# Avalanche current density for parasitic bipolar turn-on

## Model and conventions

In an n-channel silicon power MOSFET, the n⁺ source, the p-body and the n-type drift region form the emitter, base and collector of a parasitic npn transistor. The source metal joins the n⁺ source to the body contact, so the emitter junction has zero bias when no current flows in the body. In avalanche, the generated electrons leave through the drain and the holes enter the body. Holes that enter beneath the source travel sideways to the body contact, and their ohmic drop forward-biases the emitter junction.

We model the undepleted body beneath the source as a rectangular strip of length $L_s$ and thickness $t$, uniform along the device width. The coordinate $x$ runs from the contacted end, $x=0$, to the closed end, $x=L_s$, through which no current passes. The depth $y$ runs from the emitter junction, $y=0$, to the face $y=t$ where the holes enter. With hole conductivity $\sigma(y)$, the sheet resistance is

$$R_s=\left[\int_0^t\sigma(y)\,dy\right]^{-1}. \tag{1}$$

Potentials are hole quasi-Fermi potentials measured from the source metal. The n⁺ source is an equipotential at zero, so the body potential at $y=0$ is the forward bias of the emitter junction.

The symbol $J$ denotes the hole current entering per unit area of the strip, and $K$ denotes a current per unit device width. Turn-on is defined by a threshold: the emitter junction carries no current until its forward bias reaches $V_{on}$ at some point. We seek the value $J_{on}$ of a steady, uniform $J$ at which this happens.

## Derivation 1: current continuity and Ohm's law

This route treats the strip as a resistive sheet with a single potential $V(x)$ at each position, and solves for that potential.

**Current balance.** Let $K(x)$ be the lateral hole current, counted positive toward the contact. A slice between $x$ and $x+dx$ receives $K(x+dx)$ from its far side and $J\,dx$ from the avalanche. In the steady state it passes their sum, $K(x)$, toward the contact. Hence

$$\frac{dK}{dx}=-J,\qquad K(L_s)=0.$$

For uniform $J$, integration gives

$$K(x)=J\,(L_s-x). \tag{2}$$

The lateral current grows from zero at the closed end to $JL_s$ at the contact.

**Ohm's law.** A slice of width $w$ has resistance $R_s\,dx/w$ and carries the current $wK$. Holes flow toward lower potential, so the potential rises with distance from the contact:

$$\frac{dV}{dx}=R_sK(x),\qquad V(0)=0. \tag{3}$$

Inserting (2) and integrating,

$$V(x)=JR_s\left(L_sx-\frac{x^2}{2}\right). \tag{4}$$

**Threshold.** The slope in (3) is positive for $x<L_s$, so the largest forward bias is at the closed end:

$$V(L_s)=\tfrac12JR_sL_s^2.$$

Setting this equal to $V_{on}$ gives

$$\boxed{J_{on}=\frac{2V_{on}}{R_sL_s^2}} \tag{5}$$

## Derivation 2: reciprocity in the cross-section

This route keeps the depth coordinate and does not solve for the avalanche potential. It relates the avalanche state to an auxiliary state whose potential can be written down directly.

**Avalanche state.** The potential $\varphi(x,y)$ drives the current density $-\sigma\nabla\varphi$, and conservation of current requires

$$\nabla\cdot(\sigma\nabla\varphi)=0.$$

At the contact $\varphi=0$. No current crosses the emitter junction or the closed end. On the face $y=t$, the inflow is $\sigma\,\partial\varphi/\partial y=J(x)$, where we allow any distribution $J(x)\ge0$.

**Auxiliary state.** Switch off the avalanche and inject a test current $K_0$ on the plane $x=x_0$. Give the layer between $y$ and $y+dy$ the share $R_s\sigma(y)\,dy$ of that current; by (1), the shares add up to one. Each layer then carries current in proportion to its conductance, so all layers have the same potential gradient $K_0R_s$ between the contact and the injection plane. No current flows beyond that plane. The auxiliary potential is therefore

$$\psi(x)=K_0R_s\min(x,x_0).$$

**Reciprocity.** Consider the integral over the cross-section

$$M=\iint\sigma\,\nabla\varphi\cdot\nabla\psi\;dx\,dy,$$

and evaluate it in two ways.

First, because $\nabla\cdot(\sigma\nabla\varphi)=0$, the integrand equals $\nabla\cdot(\psi\,\sigma\nabla\varphi)$. The divergence theorem turns $M$ into the boundary integral of $\psi$ times the inflowing avalanche current. The contact contributes nothing because $\psi=0$ there, and the emitter junction and closed end contribute nothing because no current crosses them. What remains is

$$M=K_0R_s\int_0^{L_s}\min(x,x_0)\,J(x)\,dx.$$

Second, $\nabla\psi$ points along $x$, has magnitude $K_0R_s$ for $x<x_0$, and vanishes beyond. Integrating over $x$ with $\varphi(0,y)=0$ gives

$$M=K_0\,\bar\varphi(x_0),\qquad \bar\varphi(x_0)\equiv R_s\int_0^t\sigma(y)\,\varphi(x_0,y)\,dy.$$

Here $\bar\varphi$ is the depth average of the potential, weighted by conductivity. Equating the two values of $M$,

$$\bar\varphi(x_0)=R_s\int_0^{L_s}\min(x,x_0)\,J(x)\,dx. \tag{6}$$

**Threshold.** The factor $\min(x,x_0)$ does not decrease as $x_0$ grows, and $J\ge0$, so $\bar\varphi$ takes its largest value at $x_0=L_s$. Define the total collected current and its centroid by

$$K_{tot}=\int_0^{L_s}J\,dx,\qquad x_c=\frac{1}{K_{tot}}\int_0^{L_s}xJ\,dx.$$

Equation (6) at the closed end then reads

$$\bar\varphi(L_s)=R_s\,x_c\,K_{tot}. \tag{7}$$

The closed end thus rises as if the whole current entered at its centroid. Uniform entry has $K_{tot}=JL_s$ and $x_c=L_s/2$. Applying the threshold to $\bar\varphi(L_s)$ gives

$$V_{on}=R_s\,\frac{L_s}{2}\,J_{on}L_s,\qquad J_{on}=\frac{2V_{on}}{R_sL_s^2},$$

which is (5). The factor 2 comes from the centroid lying halfway along the strip.

## Values for a model cell

Take a model silicon cell with the assumed parameters $V_{on}$ = 0.6 V, $R_s$ = 2000 Ω per square and $L_s$ = 2 µm. Equation (5) gives $J_{on}$ = 15000 A/cm². At turn-on the strip delivers $J_{on}L_s$ = 0.300 mA per micrometre of width to the contact.

Halving $R_s$ doubles $J_{on}$. Halving $L_s$ multiplies it by four, to 60000 A/cm² in the model. Contacting both ends has the same effect as halving $L_s$, because symmetry makes the midpoint a closed end.

These densities refer to the strip area. If the strips cover a fraction $f$ of the active area and collect a fraction $\eta$ of the avalanche current, the drain current per unit active area at turn-on is $(f/\eta)J_{on}$.

## What each route assumes

### Premises shared by both routes

- **Steady, prescribed injection.** No charge accumulates in the strip, and $J$ does not respond to the body potential. Equation (5) also takes $J$ to be uniform.
- **Linear conduction.** The conductivity and the undepleted thickness do not depend on current or bias.
- **No hole loss before turn-on.** Holes neither recombine in the strip nor cross the emitter junction below the threshold. Equation (5) marks the onset of emitter injection, with $V_{on}$ supplied as a parameter.
- **One temperature.** The strip is isothermal, and $V_{on}$ and $R_s$ are the values at its temperature. For fixed geometry, $J_{on}$ follows the temperature dependence of $V_{on}/R_s$.
- **An ideal short.** The contacted end and the whole n⁺ source are at the potential of the source metal.

To relax the last premise, insert a resistance between the contacted end and the metal, with resistance–width product $r_c$. It carries $JL_s$ and lifts the whole strip by $r_cJL_s$, so

$$J_{on}=\frac{2V_{on}}{R_sL_s^2+2r_cL_s}.$$

An assumed $r_c$ = 1000 Ω·µm lowers the model's threshold to 10000 A/cm².

The plot below shows $J_{on}$ against $L_s$ for an ideal short and for this $r_c$, with $V_{on}$ = 0.6 V and $R_s$ = 2000 Ω per square held fixed. Long strips approach the $L_s^{-2}$ law of (5), while short strips approach the contact limit $V_{on}/(r_cL_s)$, where halving $L_s$ only doubles the threshold. The two limits cross at $L_s=2r_c/R_s$ = 1.0 µm, where the contact and the strip each supply half of the bias.

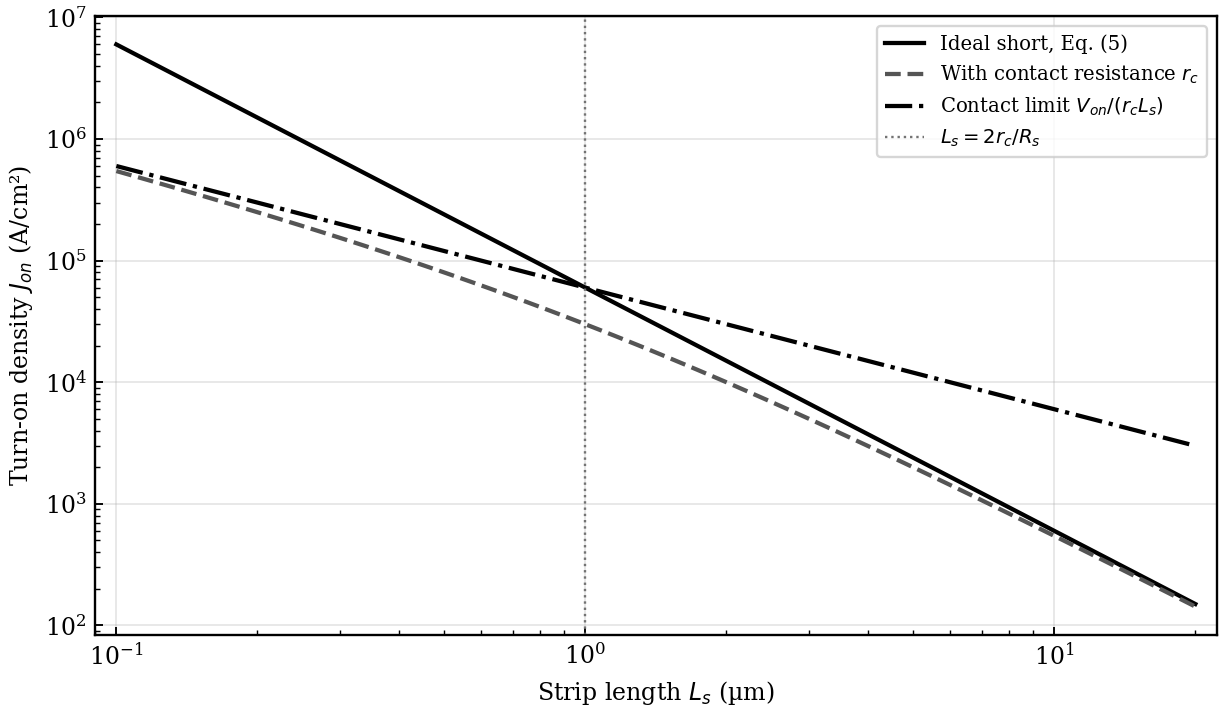

### Premises of the continuity route

Derivation 1 assumes that the potential does not vary with depth, so that $V(x)$ both drives the lateral current and biases the emitter junction. The depth profile of the conductivity enters through $R_s$ alone.

A constant $R_s$ is needed to pass from (3) to (4), but (2) and (3) are local and also hold for a sheet resistance $R_s(x)$. In that case

$$V(L_s)=J\int_0^{L_s}R_s(x)\,(L_s-x)\,dx.$$

The weight $L_s-x$ is largest at the contact. For constant $R_s$, the half of the strip next to the contact produces three quarters of the bias.

### Premises of the reciprocity route

Derivation 2 places no restriction on the thickness or on the depth profile $\sigma(y)$. It needs a rectangular cross-section and a conductivity independent of $x$, since these make the auxiliary potential piecewise linear.

Uniform injection enters at the last step, so (7) gives the threshold current $V_{on}/(R_sx_c)$ for any distribution of holes. Since $x_c\le L_s$, this current is at least $V_{on}/(R_sL_s)$, which is half the value for uniform entry.

The route's remaining premise is that the threshold may be applied to the depth average $\bar\varphi$, although the junction bias is the potential at $y=0$.

### The size of the depth premise

Both routes thus identify the junction bias with a potential that represents the whole thickness. For uniform $J$ and uniform conductivity $\sigma=1/(R_st)$, the difference follows from the two-dimensional solution

$$\frac{\varphi}{JR_s}=L_sx-\frac{x^2}{2}+\frac{y^2}{2}-\frac{t^2}{6}-\frac{2t^2}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}\cos\frac{n\pi y}{t}\,\frac{\cosh[n\pi(L_s-x)/t]}{\cosh(n\pi L_s/t)}.$$

The polynomial and each term of the sum satisfy Laplace's equation. The polynomial supplies the inflow $J$ at $y=t$ and no flow through $y=0$ or $x=L_s$, and the sum adds no flow through these three faces. At $x=0$ the subtracted series is the cosine series of $y^2/2-t^2/6$, so $\varphi$ vanishes on the contact.

At the closed end of the emitter junction,

$$\varphi(L_s,0)=\tfrac12JR_sL_s^2\,(1-\delta),\qquad \delta=\frac{t^2}{L_s^2}\left[\frac13+\frac{4}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2\cosh(n\pi L_s/t)}\right].$$

The sum alternates with terms of decreasing size, so it lies between $-1/\cosh(\pi L_s/t)$ and zero. Because $4/(\pi^2\cosh\pi)<1/3$, it follows for $t\le L_s$ that

$$0<\delta<\frac{t^2}{3L_s^2}.$$

Applying the threshold at this point of the junction divides (5) by $1-\delta$. With an assumed thickness $t$ = 0.5 µm, the model cell has $\delta$ = 2.1 %, and its turn-on density rises from 15000 to 1.53 × 10⁴ A/cm².